# Office hours: why the graphene cone steepens toward its tip

**Student:** Graphene has $E=\pm\hbar v k$ with one number $v$. You say that the Coulomb interaction turns $v$ into a function of $k$. Why doesn't it just give a different constant?

**Lecturer:** Because the cone has no momentum scale of its own, and the Coulomb interaction brings none either. Filled states much farther from the Dirac point than $k$, up to the cutoff, then contribute equally per logarithmic interval. We shall derive that in five problems.

These are the conventions. Wave vectors are measured from the Dirac point. In each of $g$ flavours (spin and valley) the Hamiltonian is $H_0=\hbar v\,\boldsymbol\sigma\cdot\mathbf k$, with a suitable choice of basis in the second valley. The sheet is neutral and at zero temperature. I abbreviate $e^2\equiv q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge. The interaction is instantaneous, conserves flavour, and reads

$$V(r)=\frac{e^2}{\kappa r},\qquad V(q)=\frac{2\pi e^2}{\kappa q},\qquad \alpha=\frac{e^2}{\kappa\hbar v}.$$

Here $\kappa$ is the dielectric constant of the surroundings. The model keeps states with $|\mathbf q|<\Lambda$, and $v$ is the velocity before their exchange is added. We work to first order in $\alpha$.

## Problem 1: the exchange self-energy

*Find the matrix form of the exchange self-energy of the neutral sheet, and decide whether it depends on $g$.*

**Student:** I start from the filled states. The valence spinor at $\mathbf q$ has $\boldsymbol\sigma\cdot\hat{\mathbf q}=-1$, so the filled band is described by the projector

$$P(\mathbf q)=\tfrac12\left(1-\boldsymbol\sigma\cdot\hat{\mathbf q}\right).$$

**Lecturer:** Good. Exchange enters with a minus sign:

$$\Sigma(\mathbf k)=-\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\,V(|\mathbf k-\mathbf q|)\,P(\mathbf q).$$

The direct term is cancelled by the neutralising background.

**Student:** There are $g$ flavours of filled states. Shouldn't I multiply by $g$?

**Lecturer:** No. The interaction conserves flavour, so the exchange term links an electron to filled states of its own flavour. A sum over flavours needs a closed loop, and this term has none. To first order, $\Sigma$ is independent of $g$.

Now insert $P$. Reflection about the direction of $\mathbf k$ removes the component of $\hat{\mathbf q}$ perpendicular to $\mathbf k$. With $\theta$ the angle between $\mathbf q$ and $\mathbf k$,

$$\Sigma(\mathbf k)=\Sigma_0(k)+S(k)\,\boldsymbol\sigma\cdot\hat{\mathbf k},\qquad S(k)=\frac12\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\,V(|\mathbf k-\mathbf q|)\cos\theta .$$

**Student:** You will want to drop $\Sigma_0$ as a constant shift. But it carries an argument $k$.

**Lecturer:** Then let us evaluate it. Use polar coordinates centred on $\mathbf k$. The factor $1/p$ of the interaction cancels the $p$ of the area element, which leaves the distance from $\mathbf k$ to the edge of the disc, integrated over direction:

$$\int_{q<\Lambda}\frac{d^2q}{|\mathbf k-\mathbf q|}=\int_0^{2\pi}\!d\varphi\,\sqrt{\Lambda^2-k^2\sin^2\varphi}=2\pi\Lambda\left(1-\frac{k^2}{4\Lambda^2}+\dots\right).$$

Hence

$$\Sigma_0(k)=-\frac{e^2\Lambda}{2\kappa}+\frac{e^2k^2}{8\kappa\Lambda}+\dots$$

The first term shifts both bands together. The second, divided by $k$, vanishes as $k/\Lambda\to0$. In that limit the exchange correction to the slope comes from $S(k)$ alone:

$$E_\pm(k)=\Sigma_0\pm\left[\hbar vk+S(k)\right].$$

## Problem 2: the logarithm and its constant

*Evaluate $S(k)$ for $k\ll\Lambda$, including the constant that accompanies the logarithm.*

**Student:** I would expand $1/|\mathbf k-\mathbf q|$ for large $q$, get $\int dq/q$, and cut the integral off at $q=k$.

**Lecturer:** That gives the logarithm but leaves its constant open. The full integral is manageable, so let us do it. Put $y=q/k$, $X=\Lambda/k$ and $c=\cos\theta$:

$$S(k)=\frac{e^2k}{4\pi\kappa}\,J(X),\qquad J(X)=\int_0^{2\pi}\!d\theta\;c\int_0^X\frac{y\,dy}{\sqrt{y^2-2cy+1}} .$$

An antiderivative of the inner integrand is

$$F(y)=\sqrt{y^2-2cy+1}+c\,\ln\!\left(y-c+\sqrt{y^2-2cy+1}\right).$$

At the lower end $F(0)=1+c\ln(1-c)$. For large $X$, $F(X)\to X-c+c\ln(2X)$.

**Student:** There is a term $X$ in there. That is a linear divergence.

**Lecturer:** It is multiplied by $c$ and integrated over the full circle, which gives zero. The $-1$ from $F(0)$ disappears in the same way. What survives is

$$J=-\pi+\pi\ln(2X)-\int_0^{2\pi}c^2\ln(1-c)\,d\theta .$$

For the last piece use the Fourier series

$$\ln(1-\cos\theta)=-\ln2-2\sum_{n\ge1}\frac{\cos n\theta}{n}$$

together with $c^2=\tfrac12(1+\cos2\theta)$. The constant and the $n=2$ term contribute, and the integral is $-\pi(\ln2+\tfrac12)$. Therefore

$$J\to\pi\left[\ln(4X)-\tfrac12\right],\qquad S(k)=\frac{e^2k}{4\kappa}\left[\ln\frac{4\Lambda}{k}-\frac12\right].$$

**Student:** So what is "the velocity"? I could divide the energy by $\hbar k$, or I could differentiate.

**Lecturer:** They differ, and we must say which we mean. Measured from the Dirac point, the upper branch has

$$\frac{E}{\hbar k}=v\left[1+\frac\alpha4\left(\ln\frac{4\Lambda}{k}-\frac12\right)\right],\qquad \frac1\hbar\frac{dE}{dk}=v\left[1+\frac\alpha4\left(\ln\frac{4\Lambda}{k}-\frac32\right)\right].$$

From here on $v(k)$ is the second one, the local slope. Its constant can be absorbed in the cutoff:

$$v(k)=v\left[1+\frac\alpha4\ln\frac{\Lambda_*}{k}\right],\qquad \Lambda_*=4e^{-3/2}\Lambda .$$

The factor $4e^{-3/2}$ equals 0.893. The coefficient $\alpha/4$ of the logarithm is the same for both definitions.

**Student:** And the sign? I would have expected a repulsive interaction to slow the electrons down.

**Lecturer:** Follow the two bands. Exchange lowers an energy most where the spinor resembles those of the filled states nearby. The valence state therefore goes down relative to $\Sigma_0$ and the conduction state goes up, each by $S(k)$. The bands move apart, and since $S/k$ grows as $k$ falls, the slope grows toward the tip.

## Problem 3: does the charge run as well?

*Remove the modes with $\Lambda'<|\mathbf k|<\Lambda$. Find out whether their polarisation changes the coefficient $e^2/\kappa$ of the long-range interaction.*

**Student:** Here I object in earnest. Virtual electron–hole pairs screen. If they reduce $e^2$ logarithmically, your $\alpha$ has two sources of flow.

**Lecturer:** Then we compute the screening. In the static density response, each flavour contributes pairs with momenta $\mathbf k\pm\mathbf q/2$:

$$\Pi(q)=-g\int\frac{d^2k}{(2\pi)^2}\,\frac{2\,M^2}{\hbar v\left(|\mathbf k+\mathbf q/2|+|\mathbf k-\mathbf q/2|\right)},\qquad M^2=\frac{1-\cos\Delta}{2}.$$

Here $\Delta$ is the angle between $\mathbf k+\mathbf q/2$ and $\mathbf k-\mathbf q/2$, and $M^2$ is the squared overlap of a conduction spinor with a valence spinor. The factor 2 counts the two directions of momentum transfer.

**Student:** For $q\ll k$ the angle is $\Delta\approx q\sin\theta/k$, where $\theta$ is now the angle between $\mathbf k$ and $\mathbf q$. So $M^2\approx q^2\sin^2\theta/(4k^2)$, and the energy denominator is $2\hbar vk$.

**Lecturer:** Integrate over the angle, then over the removed modes:

$$\Pi(q)=-\frac{g}{4\pi^2\hbar v}\int_{\Lambda'}^{\Lambda}k\,dk\,\frac{\pi q^2}{4k^3}=-\frac{g\,q^2}{16\pi\hbar v}\left(\frac1{\Lambda'}-\frac1\Lambda\right).$$

Summing the chain of bubbles gives $1/V_{\rm eff}=1/V-\Pi$, that is,

$$\frac1{V_{\rm eff}(q)}=\frac{\kappa q}{2\pi e^2}\left[1+\frac{g\alpha q}{8}\left(\frac1{\Lambda'}-\frac1\Lambda\right)\right].$$

As $q\to0$ the bracket tends to 1. The removed pairs add a term in $q^2$ to $1/V$, whereas the long-range interaction sits in the term linear in $q$. So $e^2/\kappa$ does not flow.

**Student:** You have dressed the interaction line. What about the point where an electron couples to it?

**Lecturer:** The self-energy of Problem 1 does not depend on frequency, so it does not rescale the electron field. Charge conservation, through the Ward identity, then keeps the density vertex at its bare value for vanishing momentum transfer. At this order the velocity is the one quantity in $\alpha$ that flows.

## Problem 4: the flow of the coupling

*Lower the cutoff from $\Lambda_0$ to $\Lambda_0e^{-l}$ in small steps. Derive and solve the flow equation of $\alpha$.*

**Student:** For a thin shell at $q\gg k$ my expansion is finally allowed:

$$\frac1{|\mathbf k-\mathbf q|}\approx\frac1q+\frac{k\cos\theta}{q^2}.$$

The first term drops out on multiplying by $\cos\theta$ and integrating. The second gives $\pi k/q^2$.

**Lecturer:** With the prefactor $e^2/(4\pi\kappa)$ and the area element, a shell of logarithmic width $dl=dq/q$ contributes

$$dS=\frac{e^2k}{4\kappa}\,dl,\qquad\text{so}\qquad \frac{dv}{dl}=\frac{e^2}{4\kappa\hbar}=\frac{\alpha v}{4}.$$

Since $e^2/\kappa$ is fixed, $\alpha\propto1/v$, and

$$\frac{d\alpha}{dl}=-\frac{\alpha}{v}\frac{dv}{dl}=-\frac{\alpha^2}{4}.$$

**Student:** Separating variables gives $1/\alpha=1/\alpha_0+l/4$, and therefore

$$\alpha(l)=\frac{\alpha_0}{1+\alpha_0l/4},\qquad v(l)=v_0\left(1+\frac{\alpha_0l}{4}\right).$$

But the second formula is the first-order result again. What did the flow equation buy us?

**Lecturer:** It changes the condition under which you may use it. In the direct expansion you would worry about the product $\alpha_0l$. In the flow, each step requires a small $\alpha(l)$. The velocity comes out linear in $l$ because $dv/dl=e^2/(4\kappa\hbar)$ contains neither $v$ nor $l$.

**Student:** And "marginally irrelevant"?

**Lecturer:** "Marginal" refers to plain rescaling. Both $\hbar vk$ and $e^2/(\kappa r)$ scale as an inverse length, so their ratio $\alpha$ has no term linear in $\alpha$ in its flow equation. "Irrelevant" refers to the sign of the quadratic term, which drives $\alpha$ to zero. The approach is slow: $\alpha\,l\to4$ as $l\to\infty$, whatever positive $\alpha_0$ you started from.

**Student:** Then $v$ grows without bound. It will pass the speed of light.

**Lecturer:** Not within the premises. We took the interaction as instantaneous, which requires $v\ll c$. Once that fails, the formulas no longer apply.

## Problem 5: photoemission from graphene on hBN

*A neutral graphene sheet lies on thick hexagonal boron nitride with vacuum above. Angle-resolved photoemission (ARPES) maps the occupied branch near the Dirac point. An invented reading puts the slope at $k_1$ = 1.0 nm⁻¹ at $v_1$ = 1.1 × 10⁶ m/s. Predict the slope, the coupling and the depth of the band at $k_2$ = 0.1 nm⁻¹.*

**Student:** I don't know $\Lambda$, and I don't know the velocity without interaction. The formula looks useless.

**Lecturer:** Subtract two slopes. For $k_1,k_2\ll\Lambda$ both unknowns cancel:

$$v(k_2)=v(k_1)+b\,\ln\frac{k_1}{k_2},\qquad b=\frac{e^2}{4\kappa\hbar}.$$

We need $\kappa$. Treat the substrate as an isotropic half-space with an assumed dielectric constant $\varepsilon$ = 4. For charges at the plane between two half-spaces, $\kappa$ is the mean of the two dielectric constants:

$$\kappa=\frac{1+\varepsilon}{2}.$$

This gives $\kappa$ = 2.50 and $b$ = 2.19 × 10⁵ m/s.

**Student:** The logarithm is $\ln(k_1/k_2)$ = 2.30. So $v(k_2)$ = 1.60 × 10⁶ m/s, which is 45.8 % above the reading at $k_1$.

**Lecturer:** Now the coupling, defined at each momentum with the local slope, $\alpha(k)=e^2/[\kappa\hbar v(k)]$. It falls from 0.796 at $k_1$ to 0.546 at $k_2$. The flow formula with $l=\ln(k_1/k_2)$ gives the same second value.

**Student:** The first of those is hardly a small parameter.

**Lecturer:** Agreed. We kept the first power of $\alpha$ and derived no bound on the rest. These numbers are therefore predictions of the first-order model with its assumed $\varepsilon$, and they should be quoted as such.

**Student:** ARPES records energies. Where do I see the effect without differentiating data?

**Lecturer:** Identify the removal energy with the exchange-corrected band energy. The depth $D$ of the occupied branch below the Dirac point is then the integral of $\hbar v(k)$ from the tip:

$$D(k)=\hbar\int_0^k v(k')\,dk'=\hbar k\left[v_1+b\left(\ln\frac{k_1}{k}+1\right)\right].$$

At $k_2$ this is 120 meV. A straight cone with slope $v_1$ would give $\hbar v_1k_2$ = 72.4 meV. The band lies deeper by 47.6 meV.

**Student:** The extra $+1$ in the bracket is the difference between your two velocities again.

**Lecturer:** Yes. The ratio $D/(\hbar k)$ exceeds the local slope by $b$ at every $k$. If you take one point from a line drawn through the Dirac point and the other from a local slope, you introduce a false change of size $b$.

Compare the ratio $D/(\hbar k)$ with the local slope $v(k)$, both plotted against $k$ on a logarithmic axis for $\kappa$ = 2.50 and the slope $v_1$ = 1.1 × 10⁶ m/s at $k_1$ = 1.0 nm⁻¹. Both rise toward the tip as parallel straight lines, with the ratio higher by $b$ = 2.19 × 10⁵ m/s throughout.

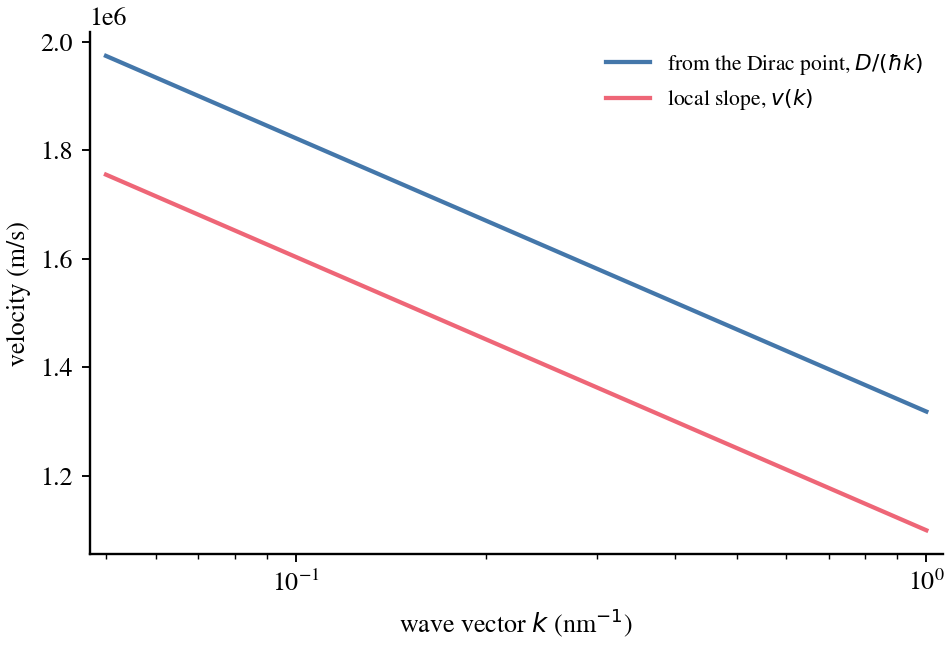

**Student:** Could I follow the coupling until it has dropped to half of its value at $k_1$?

**Lecturer:** Set $1+\alpha(k_1)\,l/4=2$. Then $l=4/\alpha(k_1)$, and the momentum required is

$$k_{1/2}=k_1\,e^{-4/\alpha(k_1)},$$

which is 0.00655 nm⁻¹. For an analyser with an assumed momentum resolution of 0.05 nm⁻¹, that lies below the resolution.

**Student:** Then what should I plot?

**Lecturer:** Plot the local slope against $\ln k$. The model predicts a straight line of gradient $-b$, and that gradient contains neither the cutoff, nor the bare velocity, nor $g$. Within the first-order model, reading it off gives the dielectric constant of the surroundings:

$$\kappa=\frac{e^2}{4\hbar}\,\frac{\ln(k_1/k_2)}{v(k_2)-v(k_1)} .$$